# Margin comments on solute enrichment in the last melt of a freezing dome

**The result under comment.** A hemispherical melt of radius $R$ and uniform solute content $C_0$ freezes from its curved surface inwards. When the melt has shrunk to radius $r$, its content is

$$C(r)=C_0\left(\frac{R}{r}\right)^{3(1-k)} .$$

The short derivation reads: "Solute balance gives $d(CV)=kC\,dV$; integrate and insert the volume of the hemisphere." The comments below supply the premises and the steps which that sentence leaves out.

**The premises.**

1. *Shape.* At every moment the melt is a hemisphere of radius $r$ about a fixed centre on a flat base, and $r$ falls from $R$. No atoms cross the base, and none leave the dome.
2. *Mixing.* The content $C$ is the same throughout the melt at each moment.
3. *Partition.* The solid that forms at the front has content $kC$, where $k$ is constant and $0<k<1$.
4. *No solid diffusion.* Each layer of solid keeps the content with which it froze.
5. *Density.* Solid and melt hold the same number $n$ of atoms per volume, whatever their composition.

## Beside "solute": what is being counted

In a GeSbTe dome with surplus Sb, Sb belongs to the compound as well as to the surplus. The balance needs a quantity that is conserved and that measures the surplus alone.

Take a model alloy whose reference compound has Ge, Sb and Te in the ratio 2:2:5, and let Ge and Te stand in the ratio 2:5 in both phases. A region with $N_{\rm Sb}$ antimony atoms and $N_{\rm Te}$ tellurium atoms then has the surplus

$$N_{\rm ex}=N_{\rm Sb}-\tfrac25 N_{\rm Te}.$$

The atoms of each element are conserved, and $N_{\rm ex}$ is a linear combination of two such numbers with fixed coefficients. Hence $N_{\rm ex}$ is conserved too: what the melt loses, the new solid gains.

Let $N$ be the number of all atoms in the region. The surplus fraction is $x=N_{\rm ex}/N$, and the surplus per volume is $C=nx$. By premise 5 the factor $n$ is common to both phases and all radii. It therefore cancels from $C/C_0$ and from $k$, so that the law holds in the same form for $x$:

$$\frac{x}{x_0}=\frac{C}{C_0},\qquad k=\frac{C_{\rm solid}}{C}=\frac{x_{\rm solid}}{x}.$$

From here on, "solute" means this surplus Sb.

## Beside "solute balance": one thin shell, with its signs

Let the melt have volume $V$ and content $C$. A shell of volume $\Delta V>0$ freezes, after which the melt has volume $V-\Delta V$ and content $C+\Delta C$. Let $\bar C_s$ be the mean content of the new shell. The solute present before equals the solute present afterwards:

$$CV=(C+\Delta C)(V-\Delta V)+\bar C_s\,\Delta V .$$

Expand the product and cancel $CV$ on both sides:

$$\Delta C\,(V-\Delta V)=(C-\bar C_s)\,\Delta V .$$

The right side is the solute that the shell failed to take up. The left side is the rise that this surplus causes in the melt that remains.

The shell did not freeze at a single melt content. By premise 3, each of its layers took $k$ times the content of the melt at that instant, so $\bar C_s$ lies between the smallest and the largest value of $kC$ during the step. Both tend to $kC$ as $\Delta V\to0$, because $C$ changes continuously. Division by $\Delta V$ and the limit give

$$V\,\frac{\Delta C}{\Delta V}\;\longrightarrow\;(1-k)\,C .$$

Here $\Delta V$ is the volume *frozen*. The melt volume changes by $dV=-\Delta V$, and this brings in the minus sign:

$$\frac{dC}{dV}=-(1-k)\,\frac{C}{V}.$$

The compact form says the same. In $d(CV)=kC\,dV$ the product rule gives $V\,dC+C\,dV=kC\,dV$, and the term $C\,dV$ moves to the right to form $-(1-k)C\,dV$. Both sides of the compact form are negative while the melt shrinks: the melt loses solute even as its content rises.

## Beside "integrate": a constant of the freezing

Separation of variables divides by $C$, which presupposes that $C$ does not vanish. The following route needs no such division. Consider the product $CV^{1-k}$ and differentiate it:

$$\frac{d}{dV}\left(CV^{1-k}\right)=V^{1-k}\left[\frac{dC}{dV}+(1-k)\frac{C}{V}\right]=0 .$$

The bracket vanishes by the balance. The product thus keeps its starting value $C_0V_0^{1-k}$, where $V_0$ is the volume of the first melt. Therefore

$$C=C_0\left(\frac{V_0}{V}\right)^{1-k}.$$

This is the Scheil relation, written with the remaining melt fraction $f=V/V_0$ as $C=C_0f^{k-1}$. Nothing about the hemisphere has entered so far.

## Beside "insert the volume": where the 3 comes from

A hemisphere of radius $r$ consists of half-shells of area $2\pi s^2$:

$$V=\int_0^r2\pi s^2\,ds=\tfrac23\pi r^3,\qquad f=\frac{V}{V_0}=\left(\frac rR\right)^3 .$$

The prefactor $\tfrac23\pi$ cancels in the ratio. A whole sphere that freezes inwards under the same premises therefore obeys the same law. Insertion into the Scheil relation gives

$$C=C_0\left[\left(\frac rR\right)^{3}\right]^{k-1}=C_0\left(\frac Rr\right)^{3(1-k)},$$

which is the result.

The 3 can also be seen at the front itself. With $dV=2\pi r^2\,dr$ the balance becomes

$$\frac{dC}{dr}=-(1-k)\,C\,\frac{2\pi r^2}{\tfrac23\pi r^3}=-\frac{3(1-k)}{r}\,C .$$

The factor $3/r$ is the area of the front divided by the volume of melt behind it. For a slab of thickness $r$ that freezes from one face, this ratio is $1/r$; for a half-cylinder that freezes from its curved face, it is $2/r$. The exponents are then $1-k$ and $2(1-k)$. At equal $r/R<1$ the hemisphere has the strongest enrichment of the three, since it has the smallest fraction of melt left.

Two limits check the direction of the effect. For $k\to1$ the solid takes its full share and $C\to C_0$. For $k\to0$ the solid takes nothing, $CV\to C_0V_0$, and the content grows as $1/r^3$.

## Beside "dV": the same law from finite steps

The differential can be replaced by a count of steps. Let each of $M$ steps freeze the same fraction $q$ of the melt then present, and let the solid of each step take $k$ times the content at the start of the step. The balance of step $j$ is

$$C_{j+1}(1-q)=C_j(1-kq).$$

After $M$ steps the remaining fraction is $f=(1-q)^M$, and

$$\frac{C_M}{C_0}=\left(\frac{1-kq}{1-q}\right)^{M}=\frac{(1-kq)^M}{f}.$$

Now hold $f$ fixed and let $M$ grow. From $q=1-f^{1/M}$ follows $Mq\to-\ln f$, while $q\to0$. Hence $M\ln(1-kq)\to-kMq\to k\ln f$, and the numerator tends to $f^k$. The ratio tends to $f^{k-1}$, in agreement with the integral.

## Beside "no solid diffusion": what this premise does

The balance of the thin shell contains no exchange with older shells. That is premise 4 at work. Its role shows when it is replaced by the opposite premise, namely that the whole solid stays uniform at $k$ times the current melt content. The balance over the dome is then

$$C\,f+kC\,(1-f)=C_0\quad\Longrightarrow\quad C_{\rm lever}=\frac{C_0}{k+(1-k)f}.$$

This content never exceeds $C_0/k$. The frozen-in case has no such ceiling. The weighted inequality of arithmetic and geometric means, applied to the numbers $1$ and $f$ with weights $k$ and $1-k$, gives

$$k+(1-k)f\;\ge\;f^{1-k},$$

so that $C_{\rm lever}\le C_0f^{k-1}$. Frozen-in solid therefore leaves a melt at least as rich as uniform solid does.

## Beside "the solid": the profile left behind

The layer at radius $s$ froze when the melt had that radius. By premises 3 and 4 it holds

$$C_s(s)=kC_0\left(\frac Rs\right)^{3(1-k)},\qquad r<s\le R .$$

The outermost layer has content $kC_0$, which is below $C_0$. The content rises inwards and passes $C_0$ at the radius where $k(R/s)^{3(1-k)}=1$:

$$s_0=R\,k^{1/[3(1-k)]}.$$

The profile must return the solute that the melt has lost. Integration over the half-shells gives

$$\int_r^R C_s\,2\pi s^2\,ds=2\pi kC_0R^{3(1-k)}\int_r^R s^{3k-1}\,ds=C_0V_0\left[1-\left(\frac rR\right)^{3k}\right].$$

The melt still holds

$$CV=C_0V_0\left(\frac Rr\right)^{3(1-k)}\left(\frac rR\right)^3=C_0V_0\left(\frac rR\right)^{3k}.$$

The two amounts add up to $C_0V_0$, as they must. Division of the first by the solid volume $V_0(1-f)$ gives the mean content of the solid, $C_0(1-f^k)/(1-f)$.

## Beside "r → 0": a divergence without an infinite amount

The law lets $C$ grow without limit as $r\to0$. The *amount* of solute in the melt nevertheless tends to zero, since it varies as $r^{3k}$ with $k>0$. Conservation is therefore safe.

The meaning of $x$ sets a stricter bound. In the model alloy, $x=1$ is pure surplus Sb, and no fraction can exceed it. The law reaches this value at

$$r_1=R\,x_0^{1/[3(1-k)]}.$$

Below $r_1$ the premises contradict one another, because a constant $k<1$ would drive $x$ above 1. If the other premises hold, the premise of constant $k$ thus has to end at $r_1$ or earlier, and the result applies to radii at which that premise still stands.

## Beside the missing clock

No time appears in the law. If the front moves inwards at speed $v=-dr/dt$, then

$$\frac{dC}{dt}=\frac{dC}{dr}\frac{dr}{dt}=\frac{3(1-k)\,v}{r}\,C .$$

The speed sets when a given radius is reached, but it drops out of the relation between $C$ and $r$. A front that slows or pauses leaves this relation unchanged under premises 1 to 5. The speed returns once premise 2 is relaxed, as the next comment shows.

## Beside "well mixed": what diffusion must achieve

Replace premise 2 by radial diffusion in the melt with constant diffusivity $D$, a uniform start and a constant front speed $v$. Let $c(\rho,t)$ be the content at distance $\rho$ from the centre. A radial field has no gradient across the flat base, so the base stays closed to solute. In the melt and at the front,

$$\frac{\partial c}{\partial t}=D\nabla^2c,\qquad D\left.\frac{\partial c}{\partial\rho}\right|_{\rho=r}=(1-k)\,v\,c(r,t).$$

The second equation states that the solute rejected per area and time diffuses inwards, down the gradient.

With lengths in units of $R$ and times in units of $R/v$, the parameter $\varepsilon=vR/D$ multiplies both $\partial c/\partial t$ and the right side of the front condition. Expand in small $\varepsilon$. At order zero, $\nabla^2c=0$ without flux at the front, so that $\rho^2\,\partial c/\partial\rho$ is constant; it vanishes at the centre, and $c$ is uniform. This is premise 2.

At first order write $c=\bar C+u$, where $\bar C$ is the mean over the melt and $u$ has zero mean. Then $D\nabla^2u=d\bar C/dt$, and one integration from the centre gives

$$D\,\frac{\partial u}{\partial\rho}=\frac{\rho}{3}\,\frac{d\bar C}{dt}.$$

At $\rho=r$ the front condition requires this to equal $(1-k)v\bar C$. Hence $d\bar C/dt=3(1-k)v\bar C/r$ at leading order, which is the rate found in the previous comment. A second integration, with the constant fixed by the zero mean, gives

$$u=\frac{(1-k)\,v\,\bar C}{2Dr}\left(\rho^2-\tfrac35r^2\right).$$

The difference between front and centre, relative to the mean, is

$$\frac{u(r)-u(0)}{\bar C}=\frac{(1-k)\,v\,r}{2D}.$$

Once the profile has built up, this difference shrinks with $r$.

The new solid sees the front and not the mean. The front lies above the mean by the relative amount $\delta=(1-k)vr/(5D)$. The balance becomes $d(\bar CV)=k\bar C(1+\delta)\,dV$, or

$$\frac{d\ln\bar C}{dr}=-\frac{3(1-k)}{r}+\frac{3k(1-k)v}{5D}.$$

Integration from $R$ to $r$ yields, to first order in $\varepsilon$,

$$\ln\frac{\bar C}{C_0}=3(1-k)\ln\frac Rr-\frac{3k(1-k)\,v\,(R-r)}{5D}.$$

The uniform start adds nothing at this order. The profile $u$ builds up in a time of order $R^2/D$, during which the front covers a fraction of order $\varepsilon$ of the radius. A front excess of order $\varepsilon$ over such a stretch changes the logarithm at order $\varepsilon^2$.

## Beside the exponent: how an error in k spreads

At fixed $r$ the logarithm of the law is linear in $k$, with slope $-3\ln(R/r)$. If $k$ is raised by $\Delta k$, the melt content is multiplied by

$$\left(\frac rR\right)^{3\Delta k}.$$

The same error in $k$ therefore matters more, the smaller the melt has become.

## Numerical illustration: surplus Sb in a GeSbTe dome

Take the model alloy in a dome of radius $R=$ 30 nm, and ask for the melt left at $r=$ 10 nm. The starting surplus is assumed to be $x_0=$ 5 percent of all atoms, and the partition coefficient is assumed to be $k=$ 0.5. The results belong to this model.

**Melt.** The radius ratio is $R/r=$ 3, and the exponent is $3(1-k)=$ 1.50. The enrichment factor is thus 5.20, and the melt holds

$x=$ 26.0 percent surplus Sb.

The melt now fills 3.70 percent of its first volume but keeps 19.2 percent of the surplus Sb.

**Solid.** The layer that freezes at this radius takes up 13.0 percent surplus Sb, against 2.50 percent in the outermost layer. The profile passes the starting value at $s_0=$ 18.9 nm. The mean over all solid formed so far is 4.19 percent. Had the solid stayed uniform, the melt would hold 9.64 percent.

**Bound on the radius.** The law would reach pure Sb at $r_1=$ 4.07 nm. The chosen radius lies above this bound.

How much does the enrichment of the melt depend on whether the solid stays frozen in or uniform? The surplus Sb in the melt is plotted against the melt radius $r$ for both cases, with $R=$ 30 nm, $x_0=$ 5 percent and $k=$ 0.5 held fixed. The curves start together at $r=R$ and separate as the melt shrinks: with uniform solid the content levels off below $x_0/k$, while with frozen-in solid it passes this value and climbs ever more steeply.

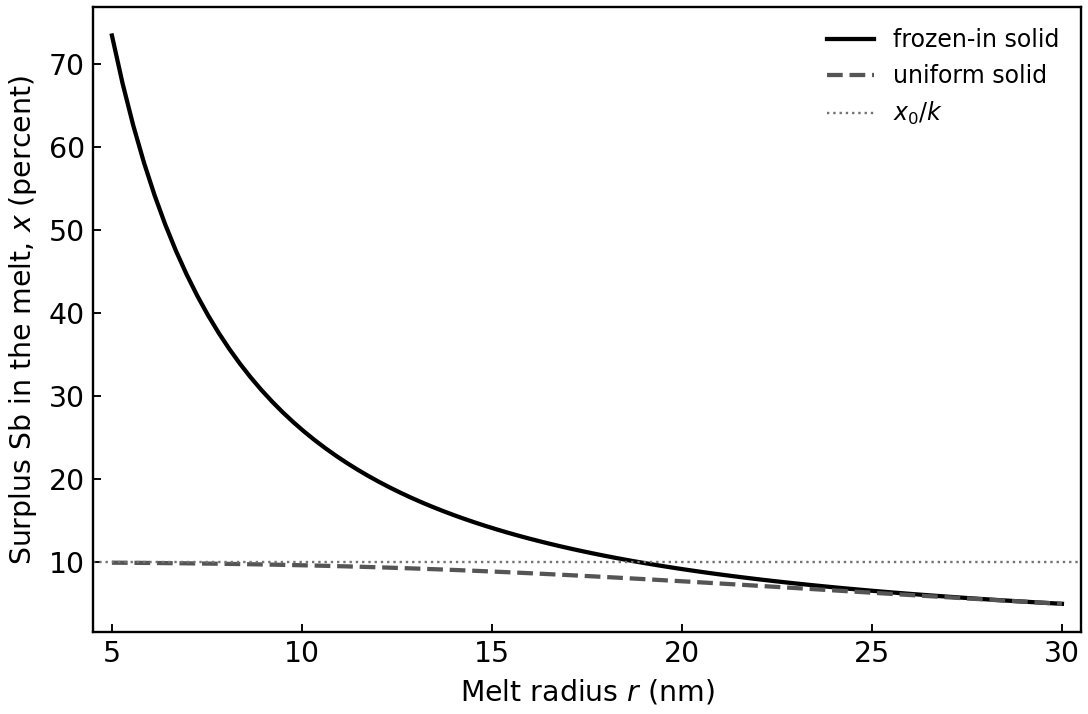

**Mixing.** Assume a front speed of 0.002 m/s and a melt diffusivity of 2 × 10⁻⁹ m²/s. The first-order formula for the built-up profile gives a relative difference between front and centre of 0.750 percent when evaluated at $r=R$, and less at smaller radii; the uniform start itself has none. The first-order correction lowers $\ln(\bar C/C_0)$ by 0.00300, which changes the melt content from 25.98 to 25.90 percent.

**Partition coefficient.** If $k$ were larger by an assumed 0.1, the melt content would be multiplied by 0.719 and would come to 18.7 percent.